# Void probability with clustered secondary electrons

## Statement

In the model treated here, an extreme-ultraviolet (EUV) photon absorbed in a resist acts through the electrons that it releases. The *critical volume* is a fixed region of the resist that has to be chemically changed during the exposure. An *activation* is one chemical conversion, and an *activating electron* is an electron that produces one activation. The activating electrons that descend from one photon form a *cluster*. A *void* is the event that the critical volume receives no activation.

A count is called Poisson with mean $\mu$ if it takes the value $k=0,1,2,\dots$ with probability

$$\mathrm{Po}(k;\mu)=e^{-\mu}\frac{\mu^k}{k!}.$$

Angle brackets denote expectation values, and $\Pr$ denotes probability.

### Premises

1. **Photon number.** The number $n$ of photons absorbed in the critical volume during the exposure is Poisson with mean $N>0$.
2. **Cluster size.** The $i$-th absorbed photon gives $K_i$ activating electrons, where $K_i$ is Poisson with a finite mean $m>0$, the same for every photon. The mean $m$ is called the yield.
3. **Independence.** The $K_i$ are independent of one another and of $n$.
4. **Closed volume.** The activations in the critical volume are those produced by the clusters of the photons absorbed in it. None is supplied from outside, and none occurs without a photon.

The number of activations is then

$$A=K_1+K_2+\dots+K_n, \tag{1}$$

with $A=0$ when $n=0$. We write $P_a=\Pr(A=a)$, so that $P_0$ is the void probability.

### Results

**Void probability.** Under premises 1 to 4,

$$P_0=\exp\left[-N\left(1-e^{-m}\right)\right]. \tag{2}$$

**Photon floor.** At fixed $N$ the void probability decreases strictly with $m$, and

$$P_0>e^{-N},\qquad \lim_{m\to\infty}P_0=e^{-N}. \tag{3}$$

However large the yield is, the void probability does not fall below the probability that no photon is absorbed.

**Moments and bounds.** The mean and variance of the number of activations are

$$\bar A=Nm,\qquad \sigma_A^2=Nm(1+m), \tag{4}$$

and they enclose the void probability between two exponentials:

$$e^{-\bar A}<P_0<e^{-\bar A^2/\sigma_A^2}. \tag{5}$$

**Photon requirement.** For a target $P_*$ with $0<P_*<1$, put $L=\ln(1/P_*)$. The condition $P_0\le P_*$ is equivalent to

$$N\ge\frac{L}{1-e^{-m}}. \tag{6}$$

If $N\le L$, no finite yield meets the target.

The proofs follow. They also show that the floor persists when more than one activation is required and when the cluster size has any other distribution, and they give the form that it takes when electrons cross the boundary of the volume.

## Two properties of Poisson counts

### Sums

The generating function of a count $X$ is $\langle z^X\rangle=\sum_k\Pr(X=k)\,z^k$. Its Taylor coefficients at $z=0$ are the probabilities, so it determines the distribution. For a Poisson count the exponential series gives

$$\langle z^X\rangle=e^{-\mu}\sum_{k=0}^{\infty}\frac{(\mu z)^k}{k!}=e^{\mu(z-1)}. \tag{7}$$

The expectation of a product of independent quantities is the product of their expectations. The generating function of a sum of independent counts is therefore the product of their generating functions. Multiplying functions of the form (7) adds the means in the exponent. Hence a sum of independent Poisson counts is Poisson, and its mean is the sum of their means.

### Thinning

Let each member of a Poisson population of mean $\mu$ be kept with probability $\theta$ and rejected otherwise, independently of the other members and of their number. To keep $k$ members and reject $j$, the population must have $k+j$ members, and the binomial law gives the probability of the split. Thus

$$\Pr(k,j)=e^{-\mu}\frac{\mu^{k+j}}{(k+j)!}\,\frac{(k+j)!}{k!\,j!}\,\theta^k(1-\theta)^j.$$

The factorials $(k+j)!$ cancel, and $e^{-\mu}=e^{-\mu\theta}e^{-\mu(1-\theta)}$, so that

$$\Pr(k,j)=\mathrm{Po}(k;\mu\theta)\;\mathrm{Po}\big(j;\mu(1-\theta)\big). \tag{8}$$

The kept and rejected counts are thus Poisson, with means $\mu\theta$ and $\mu(1-\theta)$. They are also independent, because their joint probability factorises.

Equation (8) supplies one way to satisfy premise 2. If a photon releases a Poisson number of electrons with mean $m_0$, and each independently produces an activation in the volume with probability $\eta$, then the cluster size is Poisson with mean $m=\eta m_0$.

## Derivation of the void probability

**Step 1: fix the number of photons.** Suppose that $n$ photons have been absorbed. The terms in (1) are non-negative, so $A$ vanishes when every cluster is empty and is positive otherwise. By premise 2, a given cluster is empty with probability $\mathrm{Po}(0;m)=e^{-m}$. By premise 3 these probabilities multiply and are unaffected by the knowledge of $n$:

$$\Pr(A=0\mid n)=\left(e^{-m}\right)^n=e^{-nm}. \tag{9}$$

For $n=0$ this expression equals 1, in agreement with premise 4.

**Step 2: average over the number of photons.** The events $n=0,1,2,\dots$ are mutually exclusive and exhaust all possibilities. The law of total probability, with the weights of premise 1, gives

$$P_0=\sum_{n=0}^{\infty}e^{-N}\frac{N^n}{n!}\,e^{-nm}=e^{-N}\sum_{n=0}^{\infty}\frac{\left(Ne^{-m}\right)^n}{n!}.$$

**Step 3: sum the series.** The last sum is the exponential series with argument $Ne^{-m}$, which converges for every value of that argument. Therefore

$$P_0=e^{-N}\exp\left(Ne^{-m}\right)=\exp\left[-N\left(1-e^{-m}\right)\right],$$

which is (2).

### Meaning of the exponent

Call an absorbed photon *productive* if its cluster contains at least one activating electron, and *barren* if the cluster is empty. A photon is productive with probability

$$\varphi(m)=1-e^{-m}.$$

By premise 3 this classification is a thinning of the absorbed photons. According to (8), the productive and barren photons are independent Poisson counts, with respective means

$$\Lambda=N\varphi(m),\qquad \nu=Ne^{-m}.$$

A void is the absence of productive photons, so its probability is $\mathrm{Po}(0;\Lambda)=e^{-\Lambda}$. This is (2) again, and it identifies the exponent $\Lambda=-\ln P_0$ as the mean number of productive photons. A photon contributes one unit to that count whether its cluster contains one electron or many.

## The photon floor

For every finite $m>0$ we have $0<\varphi(m)<1$. Hence $\Lambda<N$ and $P_0>e^{-N}$. Differentiating (2) at fixed $N$ gives

$$\frac{\partial P_0}{\partial m}=-Ne^{-m}P_0<0,$$

so the decrease with $m$ is strict. As $m\to\infty$, $\varphi$ tends to 1, and continuity of the exponential gives $P_0\to e^{-N}$. This proves (3). The floor is the $n=0$ term of the sum in step 2, the one term that does not contain $m$.

### Which voids contain photons

Bayes' theorem, with (2) and (9), gives the distribution of the number of absorbed photons among the volumes that are void:

$$\Pr(n\mid A=0)=\frac{\mathrm{Po}(n;N)\,e^{-nm}}{e^{-N}e^{\nu}}=e^{-\nu}\frac{\nu^n}{n!}. \tag{10}$$

A void volume has therefore absorbed a Poisson number of photons with mean $\nu$, all of them barren. The fraction of voids that received no photon is $e^{-\nu}$. The remaining fraction, $1-e^{-\nu}$, is the part of the void probability that is removed by raising the yield without limit. Equivalently, the distance from the floor is

$$\frac{P_0}{e^{-N}}=e^{\nu}=\exp\left(Ne^{-m}\right). \tag{11}$$

The void probability lies within a factor of 2 of the floor when $Ne^{-m}\le\ln 2$. For $N>\ln 2$ this means

$$m\ge m_2=\ln\frac{N}{\ln 2}.$$

Once the yield has reached $m_2$, no further increase lowers the void probability by more than a factor of 2. The yield needed to reach this point grows logarithmically with the photon number.

### Photon number against yield

From $\ln\Lambda=\ln N+\ln(1-e^{-m})$, the logarithmic sensitivities of the exponent are

$$\frac{\partial\ln\Lambda}{\partial\ln N}=1,\qquad \frac{\partial\ln\Lambda}{\partial\ln m}=\frac{m}{e^m-1}.$$

The exponential series gives $e^m>1+m$ for $m>0$, so the second sensitivity is smaller than 1. It tends to zero as $m\to\infty$. A given fractional increase in $N$ thus lowers the void probability more than the same fractional increase in $m$. In particular, doubling $N$ doubles $\Lambda$ and squares $P_0$. Doubling $m$ multiplies $\Lambda$ by the smaller factor

$$\frac{1-e^{-2m}}{1-e^{-m}}=1+e^{-m}.$$

## Distribution of the number of activations

### Generating function and moments

At fixed $n$, the count $A$ is a sum of $n$ independent Poisson counts and is therefore Poisson with mean $nm$. By (7) its generating function is $e^{nm(z-1)}$. Averaging over $n$ as in step 2 gives

$$G(z)=\langle z^A\rangle=e^{-N}\sum_{n=0}^{\infty}\frac{\left[Ne^{m(z-1)}\right]^n}{n!}=\exp\left[N\left(e^{m(z-1)}-1\right)\right]. \tag{12}$$

The value $G(1)=1$ confirms the normalisation, and $G(0)$ reproduces (2). The first two derivatives are

$$G'(z)=Nm\,e^{m(z-1)}G(z),$$

$$G''(z)=\left[Nm^2e^{m(z-1)}+N^2m^2e^{2m(z-1)}\right]G(z).$$

At $z=1$ they give $\langle A\rangle=Nm$ and $\langle A(A-1)\rangle=Nm^2+N^2m^2$. The variance is

$$\sigma_A^2=\langle A(A-1)\rangle+\langle A\rangle-\langle A\rangle^2=Nm+Nm^2,$$

which proves (4). The term $Nm$ is the average of the conditional variance $nm$ and comes from the fluctuating cluster sizes. The term $Nm^2$ is the variance of the conditional mean $nm$ and comes from the fluctuating photon number. The relative variance is

$$\frac{\sigma_A^2}{\bar A^2}=\frac1N+\frac1{Nm},$$

so it too has a floor set by the photons, namely $1/N$.

### Proof of the bounds

Write the probability of a productive photon as an integral:

$$\varphi(m)=m\int_0^1e^{-mt}\,dt.$$

The integrand is below 1 for $t>0$, so $\varphi(m)<m$. In the other direction, $e^m>1+m$ implies $e^{-m}<1/(1+m)$ and hence $\varphi(m)>m/(1+m)$. Multiplying both inequalities by $N$ gives

$$\frac{Nm}{1+m}<\Lambda<Nm.$$

By (4), the left member is $\bar A^2/\sigma_A^2$ and the right member is $\bar A$. Since $e^{-\Lambda}$ decreases with $\Lambda$, the bounds (5) follow.

Each bound is the void probability of an unclustered Poisson count. The lower one belongs to a count with the same mean as $A$. The upper one belongs to a count with the same relative variance as $A$, because a Poisson count of mean $\mu$ has relative variance $1/\mu$. Matching the mean therefore underestimates the void probability, and matching the relative variance overestimates it.

### Clustering at a fixed mean

Hold $\bar A$ fixed and vary the yield, so that $N=\bar A/m$. The integral for $\varphi$ then gives

$$\Lambda=\bar A\,\frac{1-e^{-m}}{m}=\bar A\int_0^1e^{-mt}\,dt.$$

The integral decreases strictly with $m$, from 1 as $m\to0$ to zero as $m\to\infty$. The void probability accordingly rises from $e^{-\bar A}$ towards 1. The same mean number of activations leaves more voids when it is delivered in fewer and larger clusters, so $\bar A$ by itself does not determine $P_0$.

### A threshold of several activations

Insert $G(z)=\sum_aP_az^a$ into the expression for $G'(z)$ and expand $e^{mz}$ in powers of $z$. Comparing the coefficients of $z^a$ gives the recurrence

$$(a+1)P_{a+1}=\nu m\sum_{j=0}^{a}\frac{m^j}{j!}\,P_{a-j}. \tag{13}$$

Starting from (2), it generates the whole distribution. Its first two steps are

$$P_1=\nu m\,P_0,\qquad P_2=\tfrac12\,m^2\nu(1+\nu)\,P_0.$$

Suppose now that the volume fails when it receives fewer than $a_c$ activations, where $a_c\ge1$ is a fixed integer. The failure probability is $P_{\mathrm{fail}}=P_0+\dots+P_{a_c-1}$. It is at least $P_0$ and therefore exceeds $e^{-N}$. Conditioning on the photon number gives

$$P_{\mathrm{fail}}=e^{-N}+\sum_{n=1}^{\infty}\mathrm{Po}(n;N)\sum_{a=0}^{a_c-1}\mathrm{Po}(a;nm).$$

For each $n\ge1$ the inner sum is a polynomial in $m$ multiplied by $e^{-nm}$, so it tends to zero as $m\to\infty$. It is also a probability and is bounded by 1, while the weights $\mathrm{Po}(n;N)$ have a finite sum. The dominated convergence theorem allows the limit to be taken term by term, with the result $P_{\mathrm{fail}}\to e^{-N}$. Every fixed threshold has the same floor.

## Other distributions of the cluster size

Keep premises 1, 3 and 4, and let the $K_i$ share an arbitrary distribution with $q_0=\Pr(K_i=0)$. Step 1 now gives $q_0^n$ in place of $e^{-nm}$, and steps 2 and 3 give

$$P_0=e^{-N}\sum_{n=0}^{\infty}\frac{(Nq_0)^n}{n!}=\exp\left[-N(1-q_0)\right]. \tag{14}$$

The distribution of the cluster size enters through the single number $q_0$. Since $q_0\ge0$, the inequality $P_0\ge e^{-N}$ holds for every such distribution, with equality when $q_0=0$. The floor thus does not rest on premise 2, which fixes the particular value $q_0=e^{-m}$.

As an application, let each photon draw its own yield $m'$ independently from a distribution with mean $m$, and let its cluster be Poisson with mean $m'$. Then $q_0=\langle e^{-m'}\rangle$. The exponential is convex, so Jensen's inequality gives $q_0\ge e^{-m}$. By (14), a scatter of the yield at a fixed average gives a void probability at least as large as (2).

## Electrons that cross the boundary

To treat an open volume, replace premises 1 and 4 by the following. Photons are absorbed throughout an unbounded medium as a Poisson point process of uniform density $\rho$, which means that the counts in disjoint regions are independent and Poisson, with mean $\rho$ per unit volume. Each photon gives an independent Poisson number of activating electrons with mean $m$. Each electron produces its activation at a displacement $\mathbf s$ from the absorption point. The displacements are independent and have one distribution, the same at all positions.

Let the critical region $\Omega$ have volume $V$, so that $N=\rho V$. An electron from a photon absorbed at $\mathbf r$ acts inside $\Omega$ with probability

$$p(\mathbf r)=\Pr(\mathbf r+\mathbf s\in\Omega).$$

For any fixed $\mathbf s$, the points $\mathbf r$ that satisfy this condition fill a translated copy of $\Omega$, of volume $V$. Averaging over $\mathbf s$ therefore gives $\int p\,d^3r=V$.

By (8), a photon absorbed at $\mathbf r$ delivers to $\Omega$ a Poisson number of activations with mean $mp(\mathbf r)$. It is productive with probability $1-e^{-mp(\mathbf r)}$. By the thinning theorem for Poisson processes, which is (8) applied in each volume element, the total number of productive photons is Poisson. Its mean is the integral of their density, so

$$P_0^{\mathrm{open}}=e^{-\Lambda_{\mathrm{open}}},\qquad \Lambda_{\mathrm{open}}=\rho\int\left[1-e^{-mp(\mathbf r)}\right]d^3r. \tag{15}$$

When $p$ is 1 inside $\Omega$ and 0 outside, this reduces to (2).

The function $1-e^{-mp}$ is concave in $p$. On $0\le p\le1$ it lies above its chord and below its tangent at the origin:

$$p\,\varphi(m)\le1-e^{-mp}\le mp.$$

Integrating over space and using $\rho\int p\,d^3r=N$ gives $N\varphi(m)\le\Lambda_{\mathrm{open}}\le Nm$, or

$$e^{-Nm}\le P_0^{\mathrm{open}}\le\exp\left[-N\left(1-e^{-m}\right)\right]. \tag{16}$$

Under uniform absorption, the closed-volume result is thus an upper bound on the void probability of the open volume.

Let $V_R$ be the volume of the region in which $p>0$, from which electrons can reach $\Omega$, and suppose it finite. The integrand in (15) vanishes outside this region. Inside it, the integrand is below 1 and increases to 1 as $m\to\infty$. By the monotone convergence theorem, $\Lambda_{\mathrm{open}}$ increases to $\rho V_R$. The floor becomes $\exp(-\rho V_R)$, the probability that no photon is absorbed within reach of the critical volume.

For example, take a cylinder of height $\ell$ and displacements along its axis that are uniform between $-b$ and $b$, with $0<2b\le\ell$. Along the axis, $p$ equals 1 over a central length $\ell-2b$ and falls linearly to zero over a length $2b$ centred on each end face. The average of $1-e^{-mp}$ over such a ramp is $1-\varphi(m)/m$. Adding the central part and the two ramps gives

$$\Lambda_{\mathrm{open}}=N\left[\left(1-\frac{2b}{\ell}\right)\varphi(m)+\frac{4b}{\ell}\left(1-\frac{\varphi(m)}{m}\right)\right]. \tag{17}$$

As $m\to\infty$ this tends to $N(1+2b/\ell)$, which exceeds $N$. An open volume can therefore have a void probability below $e^{-N}$, and premise 4 cannot be dropped from (3).

## Photon requirement and dose

Return to premises 1 to 4. Taking logarithms turns $P_0\le P_*$ into $N\varphi(m)\ge L$, and division by the positive number $\varphi(m)$ gives (6). Because $\varphi(m)<1$, the condition cannot be met when $N\le L$. When $N>L$, it can be solved for the yield:

$$m\ge-\ln\left(1-\frac{L}{N}\right).$$

A target follows from a budget for an array. Among $M$ identical critical volumes the expected number of voids is $MP_0$, by the additivity of expectation values. By the union bound, the probability of at least one void is at most $MP_0$. Choosing $P_*=\varepsilon/M$ therefore keeps both quantities at or below $\varepsilon$, whether or not the volumes are independent.

To relate $N$ to the exposure, let the critical volume be a cylinder of cross-section $S$ and height $\ell$, with its axis normal to the resist surface and its top at depth $z_0$. The dose $D$ is the mean energy per unit area that enters the resist, taken as uniform over $S$. The light travels along the axis without reflection and has wavelength $\lambda$, so that each photon has energy $E_\gamma=hc/\lambda$, with $h$ the Planck constant and $c$ the speed of light. The number of photons entering over $S$ is taken to be Poisson, with mean $DS/E_\gamma$.

Let the photons be absorbed independently according to the Beer–Lambert law, with a constant absorption coefficient $\kappa$. A photon is then absorbed in the cylinder with probability

$$f=\int_{z_0}^{z_0+\ell}\kappa e^{-\kappa z'}\,dz'=e^{-\kappa z_0}\left(1-e^{-\kappa\ell}\right).$$

By (8) the absorbed count is Poisson, as premise 1 requires, with mean

$$N=\frac{DSf}{E_\gamma}. \tag{18}$$

Substituting (18) in (6) gives the smallest dose that meets the target:

$$D_*=\frac{D_{\min}}{1-e^{-m}},\qquad D_{\min}=\frac{E_\gamma L}{Sf}. \tag{19}$$

The required dose decreases towards $D_{\min}$ as the yield grows and exceeds it for every finite yield. Treating the activations as an unclustered Poisson count would replace the condition by $Nm\ge L$ and give the dose $D_{\mathrm{u}}=D_{\min}/m$. This is too low by the factor $D_*/D_{\mathrm{u}}=m/\varphi(m)$, which is greater than 1.

## Numerical illustration: a contact core in a metal-oxide resist

Consider a contact core of diameter 5 nm in a model metal-oxide resist, exposed at a wavelength of 13.5 nm with a dose of 30 mJ/cm². The assumed parameters of the model are a film thickness of 20 nm, an absorption coefficient $\kappa$ of 0.015 nm⁻¹ and a yield $m$ of 2. The critical volume is assumed to be a closed cylinder of height 5 nm at the bottom of the film. The results below belong to this model. The budget is an expected 0.01 voids in an array of 1 × 10¹⁰ cores, so that $P_*$ = 1 × 10⁻¹² and $L$ = 27.6.

**Photon number.** The photon energy is 91.8 eV and the cross-section is 19.6 nm². On average, 400 photons enter the resist above the core. The top of the cylinder lies at a depth of 15 nm, which gives $f$ = 0.0577. Equation (18) then gives $N$ = 23.1.

**Void probability.** The core receives on average $\bar A$ = 46.2 activations, with a standard deviation of 11.8. A photon is productive with probability 0.865, so the mean number of productive photons is $\Lambda$ = 20.0. Equation (2) gives

$P_0$ = 2.1 × 10⁻⁹,

or 21 expected voids in the array. This lies between the bounds (5), which are 8.7 × 10⁻²¹ and 2.1 × 10⁻⁷. The lower bound, the value for unclustered activations, would meet the target, whereas the clustered value misses it.

**Distance from the floor.** The floor is $e^{-N}$ = 9.3 × 10⁻¹¹, and by (11) the void probability is 22.8 times as large. By (10), a void core has absorbed on average 3.13 photons, and 4.4 percent of the void cores have absorbed none. A yield of $m_2$ = 3.51 would bring the void probability to twice the floor. Since $N<L$, no yield meets the target at this dose.

The void probability $P_0$ is plotted against the yield $m$ at the fixed photon number $N$ = 23.1, together with the upper bound in (5). It falls steeply at small yields, comes within a factor of 2 of the floor $e^{-N}$ at $m_2$ = 3.51, and then levels off, while the bound descends more slowly. The floor lies above the target $P_*$ = 1 × 10⁻¹², so the curve never reaches the target.

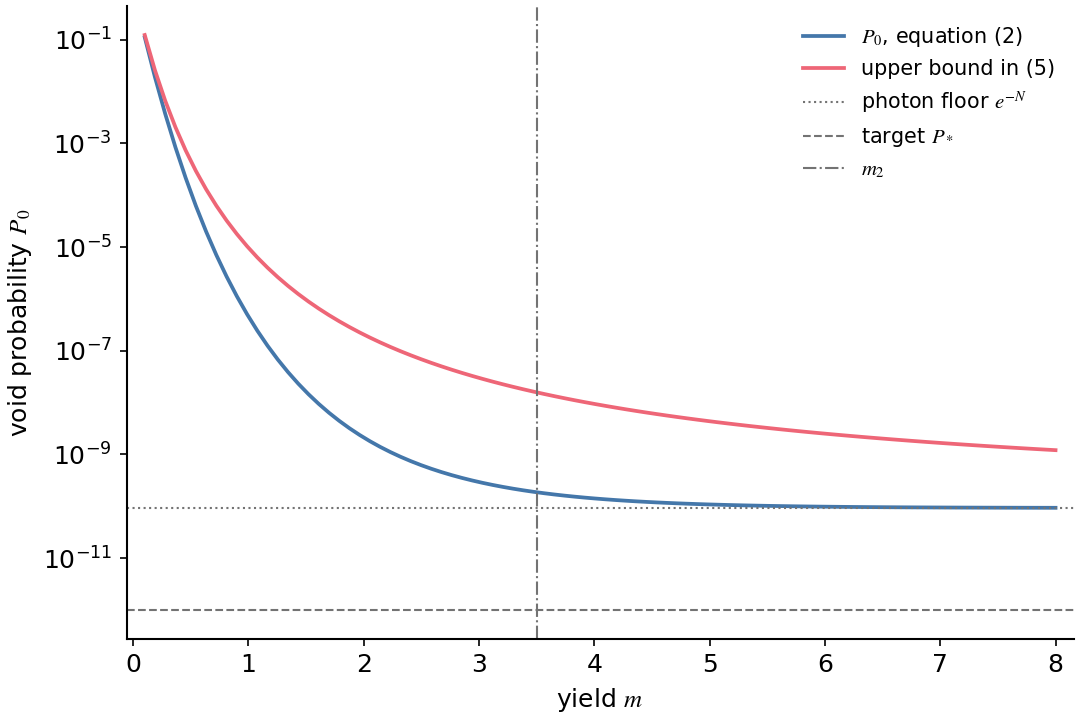

**Required dose.** The table evaluates (2) at the stated dose, and (19) at the stated target, for several assumed yields.

| Yield $m$ | $1-e^{-m}$ | Void probability $P_0$ | Required dose $D_*$ (mJ/cm²) |
|---|---|---|---|
| 0.5 | 0.393 | 1.1 × 10⁻⁴ | 91.2 |
| 1 | 0.632 | 4.6 × 10⁻⁷ | 56.8 |
| 2 | 0.865 | 2.1 × 10⁻⁹ | 41.5 |
| 4 | 0.982 | 1.4 × 10⁻¹⁰ | 36.6 |
| 8 | 0.9997 | 9.4 × 10⁻¹¹ | 35.9 |
| $\to\infty$ | 1 | 9.3 × 10⁻¹¹ | 35.9 |

Doubling the yield from its assumed value of 2 lowers the void probability to 1.4 × 10⁻¹⁰. Doubling the dose gives the same mean number of activations and lowers it to 4.5 × 10⁻¹⁸. At the assumed yield the target requires 41.5 mJ/cm², where the unclustered count would give 17.9 mJ/cm². Raising the yield without limit saves the fraction $e^{-m}$ of the required dose, or 13.5 percent, and leaves the photon limit of 35.9 mJ/cm².